\section*{Azimuthal and cross-field electron current in a magnetron}

\subsection*{Statement}

Take a straight section of the racetrack. Let $z$ point away from the target, let the magnetic field $B>0$ lie along $x$, parallel to the target, and let $y$ be the azimuthal direction. The premises are:
\begin{itemize}
\item the electrons are in a steady state with uniform temperature $T_e$ and scalar pressure $nk_BT_e$;
\item inertia, viscosity and the momentum supplied by ionisation are left out;
\item nothing varies along $y$, there is no electric field along $y$, and there is no flow along $x$;
\item friction is isotropic, with collision frequency $\nu=1/\tau$ against a gas at rest.
\end{itemize}
Then, wherever the cross-field current density $J_z$ is not zero,
\begin{equation}
\frac{J_y}{J_z}=-\omega_c\tau,\qquad
R\equiv\left|\frac{J_y}{J_z}\right|=\omega_c\tau,\qquad
\omega_c=\frac{eB}{m_e}.
\end{equation}
A density gradient along $z$ changes both currents by the same factor and leaves $R$ unchanged.

Bohm transport prescribes the cross-field diffusion coefficient $D_\perp=k_BT_e/(16eB)$. If an effective isotropic $\nu$ represents it, the magnetised solution, $R>1$, is
\begin{equation}
R_B=8+3\sqrt7=16-\frac{1}{R_B},
\end{equation}
which is 15.94. The rounded ratio 16 lies 0.39\,\% above it.

\subsection*{Proof}

With $\mathbf u$ the electron drift velocity, the momentum balance per electron is
\begin{equation}
m_e\nu\,\mathbf u=-e\mathbf E-\frac{k_BT_e}{n}\nabla n-e\,\mathbf u\times\mathbf B .
\end{equation}
Write $F=-eE_z-(k_BT_e/n)\,dn/dz$ for the sum of electric and pressure force along $z$. Since $\mathbf u\times\mathbf B=(0,\,u_zB,\,-u_yB)$, the two components are
\begin{equation}
\nu u_y=-\omega_c u_z,\qquad
\nu u_z=\frac{F}{m_e}+\omega_c u_y .
\end{equation}
The first contains neither the electric nor the pressure force. It gives $u_y=-\omega_c\tau\,u_z$, and multiplication by $-en$ gives the stated current ratio. Inserting it into the second yields
\begin{equation}
u_z=\frac{F}{eB}\,\frac{R}{1+R^2},\qquad
u_y=-\frac{F}{eB}\,\frac{R^2}{1+R^2}.
\end{equation}
Both are proportional to $F$, so the gradient cancels from their ratio.

For $E_z=0$ the flux $nu_z$ equals $-D_\perp\,dn/dz$ with
\begin{equation}
D_\perp=\frac{k_BT_e}{eB}\,\frac{R}{1+R^2}.
\end{equation}
Equating this to the Bohm coefficient gives $R^2-16R+1=0$. Its root above 1 is $R_B$, and division of the quadratic by $R$ gives $R_B=16-1/R_B$. \hfill$\square$

\subsection*{Question: how does the ratio respond?}

A magnetron with a niobium target runs in krypton at 0.3 Pa. The model assumes $B=$ 0.03 T, a gas temperature $T_g=$ 400 K and a momentum-transfer rate coefficient $K=$ 10⁻¹³ m$^3$/s, held fixed throughout. It also assumes $k_BT_e=$ 3 eV, a field of magnitude 1000 V/m directed towards the target, and a density that rises away from the target with $n/(dn/dz)=L=$ 10 mm.

One condition is changed at a time:
\begin{enumerate}
\item[(a)] $B$ is raised to 0.045 T.
\item[(b)] The pressure is raised to 0.6 Pa.
\item[(c)] The gas is heated to 500 K at the original pressure.
\item[(d)] The density gradient is steepened to $L=$ 5 mm, with the electric field and local density held fixed.
\end{enumerate}
What happens to $R$ if gas collisions alone provide the friction? What happens if a Bohm term $\omega_c/R_B$ is added to the collision frequency?

\subsection*{Prediction by reasoning}

\textbf{Gas collisions alone.} An ideal gas has number density $p/(k_BT_g)$, so the collision frequency is $\nu_g=Kp/(k_BT_g)$. A stronger field turns the electrons faster between collisions, so (a) raises $R$ in proportion to $B$. A higher pressure shortens the time between collisions, so (b) lowers $R$ in inverse proportion to $p$. Heating at constant pressure thins the gas, so (c) raises $R$ in proportion to $T_g$.

\textbf{Bohm term added.} The added friction grows in step with $\omega_c$. The part of the response that comes from gas collisions remains, so (a), (b) and (c) keep their signs but shrink in size.

\textbf{Steeper gradient.} The electric force drives electrons away from the target, while the pressure force drives them back. Change (d) therefore weakens the net force and both currents, but leaves $R$ as it was under either friction law.

\subsection*{Prediction by calculation}

Let $R_g=\omega_c/\nu_g$ and $\nu=\nu_g+\beta\omega_c$, with $\beta=0$ for gas collisions alone and $\beta=1/R_B$ with the Bohm term. Then
\begin{equation}
R=\frac{1}{\beta+1/R_g},\qquad
R_g=\frac{eB\,k_BT_g}{m_eKp}.
\end{equation}
If a change multiplies $BT_g/p$ by $s$, then $R_g$ becomes $sR_g$ and
\begin{equation}
\frac{R_{\rm new}}{R}=\frac{s(1+\beta R_g)}{1+s\beta R_g}.
\end{equation}
For $\beta=0$ this factor is $s$. For a small change the relative response is
\begin{equation}
\frac{dR}{R}=\frac{R}{R_g}\,\frac{ds}{s}.
\end{equation}
In the starting state $1/\nu_g=$ 184 ns and $R_g=$ 971. Adding the Bohm term lowers the ratio to 15.7, and the sensitivity $R/R_g$ falls from 1 to 0.0161.

The ratio $R$ is plotted against pressure for both friction laws, with $B=$ 0.03 T, $T_g=$ 400 K and $K=$ 10⁻¹³ m$^3$/s held fixed. Gas collisions alone give a steady fall as $1/p$, whereas with the Bohm term $R$ stays just below $R_B$ at low pressure, including the starting pressure. At high pressure it bends down and approaches the gas-collision line.

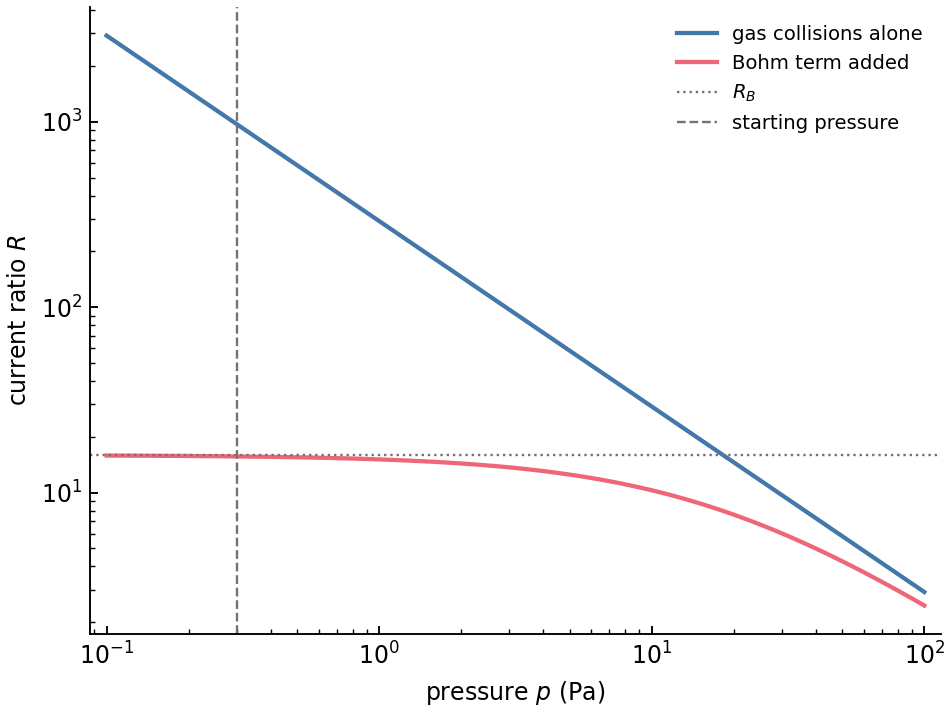

\begin{center}
\begin{tabular}{lccccc}
\hline
 & & \multicolumn{2}{c}{gas collisions alone} & \multicolumn{2}{c}{Bohm term added}\\
Condition & $s$ & $R$ & change (\%) & $R$ & change (\%)\\
\hline
start & 1 & 971 & -- & 15.68 & --\\
(a) stronger field & 1.50 & 1460 & $50$ & 15.76 & $0.541$\\
(b) higher pressure & 0.500 & 486 & $-50$ & 15.43 & $-1.59$\\
(c) hotter gas & 1.25 & 1210 & $25$ & 15.73 & $0.324$\\
(d) steeper gradient & 1 & 971 & 0 & 15.68 & 0\\
\hline
\end{tabular}
\end{center}

For (d), the force along $z$ is $F=e|E_z|-k_BT_e/L$. It falls from 700 to 400 eV/m, so both drift speeds are multiplied by 0.571. With the Bohm term, the cross-field speed drops from 1.48 to 0.847 km/s and the azimuthal speed from 23.2 to 13.3 km/s. Their quotient stays at 15.68.

The friction law itself can also be treated as the changed condition. Adding the Bohm term at fixed $F$ and $B$ multiplies the cross-field speed by 61.7 and the azimuthal speed by 0.996. The fall in $R$ thus comes mainly from a larger cross-field current.

All these values belong to the model with its assumed parameters. No bulk property of niobium enters them.